\section*{The Darling--Dennison constant of a bent XY$_2$ molecule}

\textbf{Lecturer.} Take a bent, symmetric XY$_2$ molecule in a nondegenerate electronic state, with total angular momentum $J=0$. Mode 1 is the symmetric stretch, mode 2 the bend and mode 3 the antisymmetric stretch. Energies are divided by $hc$, so they are wavenumbers. The dimensionless normal coordinates and momenta are
\begin{equation}
q_k=\frac{a_k+a_k^\dagger}{\sqrt2},\qquad p_k=\frac{a_k-a_k^\dagger}{i\sqrt2},\qquad [a_k,a_l^\dagger]=\delta_{kl}.
\label{eq:ladder}
\end{equation}
We write $N_k=a_k^\dagger a_k$ and fix the phases of the harmonic states $|v_1,v_2,v_3\rangle$ by $a^\dagger|v\rangle=\sqrt{v+1}\,|v+1\rangle$. With the potential expanded through fourth degree and the inertia tensor held at its equilibrium value, Watson's Hamiltonian is, apart from a constant,
\begin{equation}
H=\sum_k\omega_k\left(N_k+\tfrac12\right)+V_3+V_4+CL^2,
\end{equation}
\begin{equation}
V_3=\frac16\sum_{klm}\phi_{klm}q_kq_lq_m,\qquad V_4=\frac1{24}\sum_{klmn}\phi_{klmn}q_kq_lq_mq_n .
\end{equation}
The sums are unrestricted, so each $\phi$ is a derivative of the potential at equilibrium. All three modes move the atoms within the molecular plane. The vibrational angular momentum $\hbar L$ is therefore perpendicular to that plane, and $C$ is the equilibrium rotational constant about the perpendicular axis. We count $V_3$ as first order, count $V_4$ and $CL^2$ as second order, and take $\omega_1=\omega_3=\omega$.

\textbf{Student.} I object to that last step. The two stretches have different symmetries, and nothing forces their frequencies to agree.

\textbf{Lecturer.} It is a premise, and we can weaken it. Write $\omega_1=\omega-\epsilon/2$ and $\omega_3=\omega+\epsilon/2$, and count $\epsilon$ as second order. The unperturbed Hamiltonian is then
\begin{equation}
H_0=\omega(N_1+N_3+1)+\omega_2\left(N_2+\tfrac12\right).
\end{equation}
The remainder $\epsilon(N_3-N_1)/2$ is diagonal, so through second order it changes no off-diagonal element. We also exclude Fermi resonances: $\omega-2\omega_2$ and $2\omega-\omega_2$ are nonzero and of zeroth order. Our object is the effective Hamiltonian $H_{\mathrm{eff}}$ of degenerate perturbation theory, which acts within one degenerate level of $H_0$ and whose eigenvalues are the energies through second order. The terms $V_4$ and $CL^2$ enter it through their own matrix elements, and $V_3$ enters through a sum over intermediate states.

\subsection*{Problem 1. Symmetry and the quartic term}

\textbf{Lecturer.} Find the smallest exchange of quanta between the stretches that symmetry allows, and the contribution of $V_4$ to it.

\paragraph{Solution.}
\textbf{Student.} The reflection that exchanges the Y atoms reverses $q_3$ and leaves $q_1$ and $q_2$ unchanged. The potential is thus even in $q_3$, and its cubic part is
\begin{equation}
\begin{aligned}
V_3={}&\tfrac16\phi_{111}q_1^3+\tfrac16\phi_{222}q_2^3+\tfrac12\phi_{112}q_1^2q_2+\tfrac12\phi_{122}q_1q_2^2\\
&+\tfrac12\phi_{133}q_1q_3^2+\tfrac12\phi_{233}q_2q_3^2 .
\end{aligned}
\label{eq:cubic}
\end{equation}
The whole Hamiltonian commutes with the reflection and so conserves the parity of $v_3$. Trading one quantum is forbidden, and the smallest exchange is two for two.

\textbf{Lecturer.} That exchange is made by $T=(a_1^\dagger)^2a_3^2$. We define the Darling--Dennison constant by writing this part of $H_{\mathrm{eff}}$ as $\tfrac14K_{1133}(T+T^\dagger)$, which means
\begin{equation}
\begin{aligned}
&\langle v_1+2,v_2,v_3-2|H_{\mathrm{eff}}|v_1,v_2,v_3\rangle\\
&\qquad=\frac{K_{1133}}4\left[(v_1+1)(v_1+2)v_3(v_3-1)\right]^{1/2}.
\end{aligned}
\label{eq:def}
\end{equation}

\textbf{Student.} You cannot define your way to that. The element might depend on the quantum numbers in some other manner, and it might depend on $v_2$.

\textbf{Lecturer.} We shall show that every contribution is a constant times $T$, which proves the form. Begin with $V_4$. A quartic monomial supplies four ladder operators, and the exchange uses all four, so the monomial must be $q_1^2q_3^2$. The indices $(1,1,3,3)$ have six orderings. Let an arrow mean that we keep the part that changes $(v_1,v_2,v_3)$ by $(2,0,-2)$. Then
\begin{equation}
\frac6{24}\phi_{1133}q_1^2q_3^2\;\to\;\frac{\phi_{1133}}{16}T,\qquad K^{\mathrm{quartic}}=\frac{\phi_{1133}}4 .
\label{eq:quartic}
\end{equation}

\subsection*{Problem 2. The Coriolis term}

\textbf{Lecturer.} Find the contribution of $CL^2$, given
\begin{equation}
L=\sum_{k<l}\zeta_{kl}\left(\sqrt{\frac{\omega_l}{\omega_k}}\,q_kp_l-\sqrt{\frac{\omega_k}{\omega_l}}\,q_lp_k\right).
\end{equation}
Here $\zeta_{kl}$ is the perpendicular component of the cross product of the normalized, mass-weighted displacements of modes $k$ and $l$, summed over the atoms.

\paragraph{Solution.}
\textbf{Student.} We set $J=0$. Why should a rotational constant appear at all?

\textbf{Lecturer.} The rotational energy belongs to the molecular frame, whose angular momentum is the total minus the vibrational part. About the perpendicular axis that energy is $C(J_\perp-L)^2$. At $J=0$ the frame turns against the vibration, and $CL^2$ remains.

\textbf{Student.} Then I sort the terms. The reflection reverses $L$ but leaves $q_1$, $q_2$, $p_1$ and $p_2$ unchanged, so $\zeta_{12}=0$. In $L^2$, the term in $\zeta_{23}^2$ cannot change $v_1$, and the cross term in $\zeta_{13}\zeta_{23}$ changes $v_2$ by one. That leaves the term in $\zeta_{13}^2$. For equal frequencies, Eq.~\eqref{eq:ladder} gives
\begin{equation}
q_1p_3-q_3p_1=-i\left(a_1^\dagger a_3-a_3^\dagger a_1\right).
\end{equation}
Squaring it, I get
\begin{equation}
CL^2\;\to\;-C\zeta_{13}^2\,T,\qquad K^{\mathrm{Cor}}=-4C\zeta_{13}^2 .
\label{eq:cor}
\end{equation}
That sign must be wrong, since $L^2$ is the square of a Hermitian operator.

\textbf{Lecturer.} Being such a square makes its diagonal elements nonnegative. Yours is an off-diagonal element, and its sign is the factor $(-i)^2$.

\subsection*{Problem 3. The cubic terms as commutators}

\textbf{Lecturer.} Show that $V_3$ has no first-order effect, reduce its second-order effect to commutators, and list the pairs of operators that make the exchange.

\paragraph{Solution.}
\textbf{Lecturer.} Split $V_3$ into pieces that change each quantum number by a definite amount. Such a piece $X$ changes the unperturbed energy by a definite $\lambda$, so that $[H_0,X]=\lambda X$. From Eq.~\eqref{eq:cubic}, the values of $\lambda$ are, up to sign, $\omega$, $3\omega$, $\omega_2$, $3\omega_2$, $2\omega\pm\omega_2$ and $\omega\pm2\omega_2$. By our premises none is zero, so $V_3$ has no element within a degenerate level. Between two states $i$ and $f$ of the same unperturbed energy $E$, its second-order contribution is
\begin{equation}
\sum_{m:\,E_m\ne E}\frac{\langle f|V_3|m\rangle\langle m|V_3|i\rangle}{E-E_m}.
\end{equation}

\textbf{Student.} The denominator depends on $m$, so you cannot use completeness to remove the sum.

\textbf{Lecturer.} For a given piece it is fixed. To return to the energy $E$, a piece $X$ with change $\lambda$ must be paired with a piece $Y$ with change $-\lambda$. If $Y$ acts first, the denominator is $\lambda$. If $X$ acts first, it is $-\lambda$. The pair therefore contributes the operator
\begin{equation}
\frac{XY}{\lambda}+\frac{YX}{-\lambda}=\frac{[X,Y]}{\lambda}.
\label{eq:comm}
\end{equation}

\textbf{Student.} There are six cubic constants. How do I know that I have missed no pair?

\textbf{Lecturer.} Each piece changes $v_3$ by $0$ or $\pm2$. For a net change of $-2$, one piece, which we call $Y$, must contain $a_3^2$, and the other must leave $v_3$ unchanged. The third operator in $Y$ is $a_1$, $a_1^\dagger$, $a_2^\dagger$ or $a_2$, and each choice fixes the change that $X$ has to make. Use
\begin{equation}
\begin{aligned}
(a+a^\dagger)^2&=(a^\dagger)^2+a^2+2N+1,\\
(a+a^\dagger)^3&=(a^\dagger)^3+3Na^\dagger+3aN+a^3,
\end{aligned}
\end{equation}
and abbreviate $g_{klm}=\phi_{klm}/(4\sqrt2)$. The four cases are
\begin{equation}
\begin{array}{lll}
Y & X & \lambda\\ \hline
g_{133}\,a_1a_3^2 & \tfrac13g_{111}(a_1^\dagger)^3 & 3\omega\\
g_{133}\,a_1^\dagger a_3^2 & \left[g_{111}N_1+g_{133}(2N_3+1)+g_{122}(2N_2+1)\right]a_1^\dagger & \omega\\
g_{233}\,a_2^\dagger a_3^2 & g_{112}(a_1^\dagger)^2a_2 & 2\omega-\omega_2\\
g_{233}\,a_2a_3^2 & g_{112}(a_1^\dagger)^2a_2^\dagger & 2\omega+\omega_2
\end{array}
\label{eq:pairs}
\end{equation}

\subsection*{Problem 4. The paths through the bend}

\textbf{Lecturer.} Evaluate the last two rows of Eq.~\eqref{eq:pairs}.

\paragraph{Solution.}
\textbf{Student.} Here your definition should fail. Creating a bending quantum and then destroying it gives a factor $v_2+1$, so the coupling grows with $v_2$.

\textbf{Lecturer.} The opposite order gives a factor $v_2$, with the opposite denominator. Their difference is $[a_2,a_2^\dagger]=1$. The third row thus gives $g_{112}g_{233}T/(2\omega-\omega_2)$. The fourth contains $[a_2^\dagger,a_2]=-1$, and the two together give
\begin{equation}
g_{112}g_{233}\left(\frac1{2\omega-\omega_2}-\frac1{2\omega+\omega_2}\right)T
=\frac{\phi_{112}\phi_{233}}{32}\,\frac{2\omega_2}{4\omega^2-\omega_2^2}\,T .
\end{equation}
Multiplying the coefficient of $T$ by four,
\begin{equation}
K^{\mathrm{bend}}=\frac{\phi_{112}\phi_{233}\,\omega_2}{4(4\omega^2-\omega_2^2)} .
\label{eq:bend}
\end{equation}

\textbf{Student.} I expected a pole at $\omega=2\omega_2$, where a stretching quantum matches two bending quanta.

\textbf{Lecturer.} That denominator belongs to pieces that change $v_2$ by two. Their partner would have to undo this change and also supply $a_3^2$, which takes four ladder operators, and a cubic term has three. The pole in Eq.~\eqref{eq:bend} lies at $\omega_2=2\omega$, where one bending quantum matches two stretching quanta.

\subsection*{Problem 5. The paths through the stretches, and the sum}

\textbf{Lecturer.} Evaluate the first two rows of Eq.~\eqref{eq:pairs} and assemble $K_{1133}$.

\paragraph{Solution.}
\textbf{Student.} I need three commutators:
\begin{equation}
[(a_1^\dagger)^3,a_1]=-3(a_1^\dagger)^2,\quad
[N_1a_1^\dagger,a_1^\dagger]=(a_1^\dagger)^2,\quad
[2N_3+1,a_3^2]=-4a_3^2 .
\end{equation}
By Eq.~\eqref{eq:comm}, the first row gives $-g_{111}g_{133}T/(3\omega)$. The first two terms of the second row give $(g_{111}g_{133}-4g_{133}^2)T/\omega$. But the term in $g_{122}$ also reaches the final state, so there should be a product $\phi_{122}\phi_{133}$.

\textbf{Lecturer.} It reaches the final state in both orders with equal amplitudes, because $(2N_2+1)a_1^\dagger$ commutes with $a_1^\dagger a_3^2$. The denominators are opposite, and the two paths cancel. Your other terms give
\begin{equation}
K^{\mathrm{stretch}}=\frac4\omega\left(\frac23g_{111}g_{133}-4g_{133}^2\right)
=\frac{\phi_{111}\phi_{133}}{12\omega}-\frac{\phi_{133}^2}{2\omega}.
\label{eq:stretch}
\end{equation}
Every contribution has turned out to be a constant times $T$, which proves Eq.~\eqref{eq:def}. Adding Eqs.~\eqref{eq:quartic}, \eqref{eq:cor}, \eqref{eq:stretch} and \eqref{eq:bend}, we obtain
\begin{equation}
\boxed{K_{1133}=\frac{\phi_{1133}}4-4C\zeta_{13}^2+\frac{\phi_{111}\phi_{133}}{12\omega}-\frac{\phi_{133}^2}{2\omega}+\frac{\phi_{112}\phi_{233}\,\omega_2}{4(4\omega^2-\omega_2^2)}}
\label{eq:K}
\end{equation}
This holds through second order at $J=0$, for stretching frequencies that differ by at most a second-order amount, and away from the two Fermi resonances.

\textbf{Student.} The sign of each normal coordinate is my choice. If I reverse $q_1$, both $\phi_{111}$ and $\phi_{133}$ change sign. Does $K_{1133}$ have a definite sign at all?

\textbf{Lecturer.} In each term of Eq.~\eqref{eq:K}, the factors $\phi$ and $\zeta$ together carry each mode index an even number of times. Reversing a coordinate therefore changes nothing. With the phase convention stated after Eq.~\eqref{eq:ladder}, the sign is definite.

\subsection*{Problem 6. A check with two Morse bonds}

\textbf{Student.} I still distrust the factors $1/12$ and $1/2$. I want a case whose answer is known independently.

\textbf{Lecturer.} Take two identical, uncoupled Morse oscillators A and B, with no bend and no Coriolis term. Each has a dimensionless coordinate $s$ with conjugate momentum $p$, and the Hamiltonian
\begin{equation}
H_{\mathrm M}=\frac\omega2p^2+\frac{\omega}{2\beta^2}\left(1-e^{-\beta s}\right)^2 .
\end{equation}
Its bound levels are the Morse levels
\begin{equation}
E_n=\omega\left(n+\tfrac12\right)-\chi\left(n+\tfrac12\right)^2,\qquad \chi=\tfrac12\omega\beta^2 .
\end{equation}
Count $\beta$ as first order, and let it be small enough for $n=2$ to be bound. Find $K_{1133}$ from Eq.~\eqref{eq:K}, and again from these levels.

\paragraph{Solution.}
\textbf{Student.} Through fourth degree the potential of one bond is $\tfrac12\omega s^2-\tfrac12\omega\beta s^3+\tfrac7{24}\omega\beta^2s^4$. I substitute $s_{\mathrm A}=(q_1+q_3)/\sqrt2$ and $s_{\mathrm B}=(q_1-q_3)/\sqrt2$, add the two bonds and differentiate:
\begin{equation}
\phi_{111}=\phi_{133}=-\frac{3\omega\beta}{\sqrt2},\qquad \phi_{1133}=\frac72\omega\beta^2 .
\end{equation}
Equation~\eqref{eq:K} then gives
\begin{equation}
K_{1133}=\left(\frac78+\frac38-\frac94\right)\omega\beta^2=-2\chi .
\label{eq:morse}
\end{equation}

\textbf{Lecturer.} For the second route, use $a_1^\dagger=(a_{\mathrm A}^\dagger+a_{\mathrm B}^\dagger)/\sqrt2$ and $a_3^\dagger=(a_{\mathrm A}^\dagger-a_{\mathrm B}^\dagger)/\sqrt2$. In terms of the bond states $|n_{\mathrm A},n_{\mathrm B}\rangle$,
\begin{equation}
\begin{aligned}
|+\rangle&=\frac{|200\rangle+|002\rangle}{\sqrt2}=\frac{|2,0\rangle+|0,2\rangle}{\sqrt2},\\
|-\rangle&=\frac{|200\rangle-|002\rangle}{\sqrt2}=|1,1\rangle .
\end{aligned}
\label{eq:local}
\end{equation}
The bonds are uncoupled, so $H_{\mathrm{eff}}$ is diagonal in the bond states. The state $|+\rangle$ has the energy $E_2+E_0$, and $|-\rangle$ has $2E_1$. Hence
\begin{equation}
\langle200|H_{\mathrm{eff}}|002\rangle=\tfrac12(E_2+E_0-2E_1)=-\chi .
\end{equation}
For $v_1=0$ and $v_3=2$ the square root in Eq.~\eqref{eq:def} equals 2, so this element is $K_{1133}/2$. Again $K_{1133}=-2\chi$, in agreement with Eq.~\eqref{eq:morse}.

\textbf{Student.} So the quartic term alone, $+7\chi/4$, would have had the wrong sign.

\subsection*{Problem 7. The 200 and 002 levels of a model of H$_2$O}

\textbf{Lecturer.} Represent H$_2$O by a model with the following assumed parameters, so that the results belong to the model. The harmonic wavenumbers are $\omega=3900$~cm$^{-1}$ and $\omega_2=1650$~cm$^{-1}$. The cubic constants are $\phi_{111}=-1800$~cm$^{-1}$, $\phi_{133}=-1800$~cm$^{-1}$, $\phi_{112}=80$~cm$^{-1}$ and $\phi_{233}=250$~cm$^{-1}$. The quartic constant is $\phi_{1133}=750$~cm$^{-1}$, and the Coriolis term has $C=10$~cm$^{-1}$ and $\zeta_{13}=0.02$. Assume also that the diagonal element of $H_{\mathrm{eff}}$ for 002 exceeds that for 200 by $\Delta=180$~cm$^{-1}$. Find $K_{1133}$, the separation of the two levels and their composition.

\paragraph{Solution.}
\textbf{Student.} Are you free to choose $\Delta$? The force constants already shift the diagonal elements.

\textbf{Lecturer.} They do, but $\Delta$ also contains $2\epsilon$, and $\epsilon$ is absent from Eq.~\eqref{eq:K}. Choosing $\Delta$ amounts to choosing $\omega_3-\omega_1$.

\textbf{Student.} Then the five terms are
\begin{equation}
\begin{array}{lr}
\text{term} & \text{value in cm}^{-1}\\ \hline
\phi_{1133}/4 & 187.50\\
-4C\zeta_{13}^2 & -0.02\\
\phi_{111}\phi_{133}/(12\omega) & 69.23\\
-\phi_{133}^2/(2\omega) & -415.38\\
\phi_{112}\phi_{233}\,\omega_2/[4(4\omega^2-\omega_2^2)] & 0.14\\ \hline
K_{1133} & -158.53
\end{array}
\end{equation}
The Coriolis and bending terms are each smaller than 1~cm$^{-1}$ in magnitude. The term in $\phi_{133}^2$ outweighs all the positive terms together and makes $K_{1133}$ negative. But why may we treat two states by themselves?

\textbf{Lecturer.} In this model neither $\omega$ nor $2\omega$ is a whole multiple of $\omega_2$, so the degenerate level consists of 200, 101 and 002. The state 101 has odd $v_3$ and does not couple to the other two. In the basis $|200\rangle$, $|002\rangle$, with energies measured from the mean of the diagonal elements,
\begin{equation}
H_{\mathrm{eff}}=\frac12\begin{pmatrix}-\Delta&K_{1133}\\K_{1133}&\Delta\end{pmatrix}.
\end{equation}
The coupling element is $-79.3$~cm$^{-1}$. The eigenvalues are $\pm S/2$, with the separation
\begin{equation}
S=\sqrt{\Delta^2+K_{1133}^2}=239.9\ \text{cm}^{-1}.
\end{equation}
Each level is pushed away from the other by $(S-\Delta)/2=29.9$~cm$^{-1}$. The eigenvectors are
\begin{equation}
\begin{aligned}
|\text{lower}\rangle&=\cos\theta\,|200\rangle+\sin\theta\,|002\rangle,\\
|\text{upper}\rangle&=-\sin\theta\,|200\rangle+\cos\theta\,|002\rangle,
\end{aligned}
\end{equation}
where $\cos2\theta=\Delta/S$ and $\sin2\theta=-K_{1133}/S$. This gives $\theta=20.7^\circ$, and the weight of 002 in the lower level is $\sin^2\theta=0.125$.

\textbf{Student.} The separation depends on the square of $K_{1133}$. With the quartic term alone I would get 259.9~cm$^{-1}$, which differs from yours by less than a tenth. What have the cubic terms bought us?

\textbf{Lecturer.} They determine the sign, and the sign determines which level has both quanta in the same bond. By Eq.~\eqref{eq:local}, the weight of that configuration in the lower level is
\begin{equation}
|\langle+|\text{lower}\rangle|^2=\frac{1+\sin2\theta}2=\frac12\left(1-\frac{K_{1133}}S\right).
\end{equation}
With the quartic term alone this weight would be 0.139, and with the full constant it is 0.830. In the model, the lower level of the 200/002 pair therefore has its two quanta mainly in the same O--H bond, and the upper level has mainly one quantum in each bond.

The weight $|\langle+|\text{lower}\rangle|^2$ of both quanta in the same bond is plotted against $\Delta$, with $K_{1133}$ held at its full value of -158.5 cm$^{-1}$ or at the quartic value of 187.5 cm$^{-1}$. At $\Delta=0$ the lower level is purely $|+\rangle$ in the first case and purely $|-\rangle$ in the second, and for large $|\Delta|$ both weights approach $1/2$, the value for a normal-mode state. Neither curve crosses $1/2$, so the sign of $K_{1133}$ decides which configuration dominates at every $\Delta$, not just at the assumed 180 cm$^{-1}$.

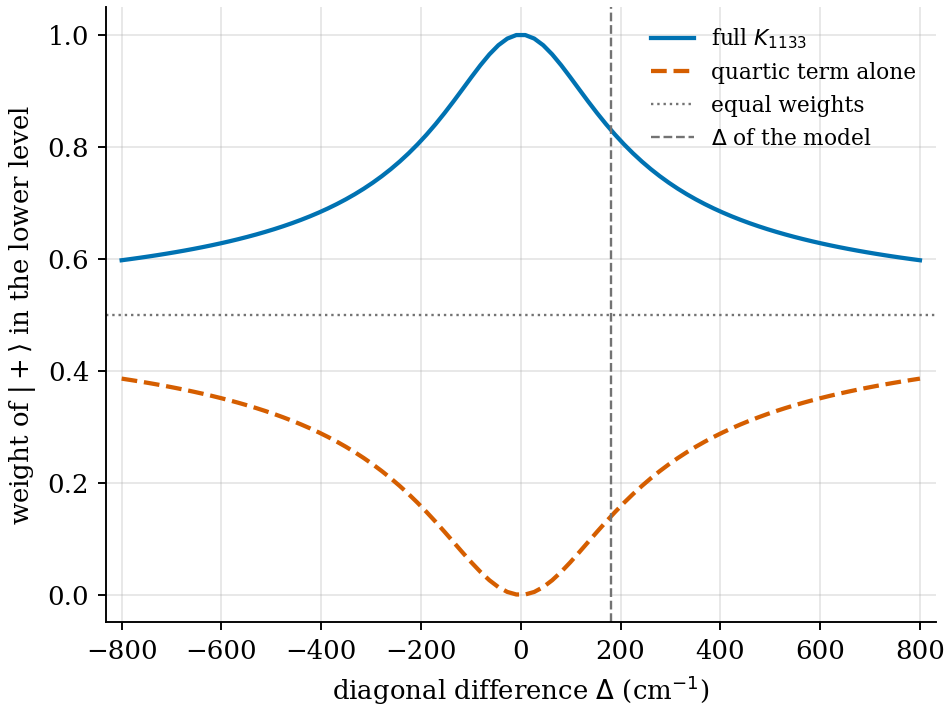

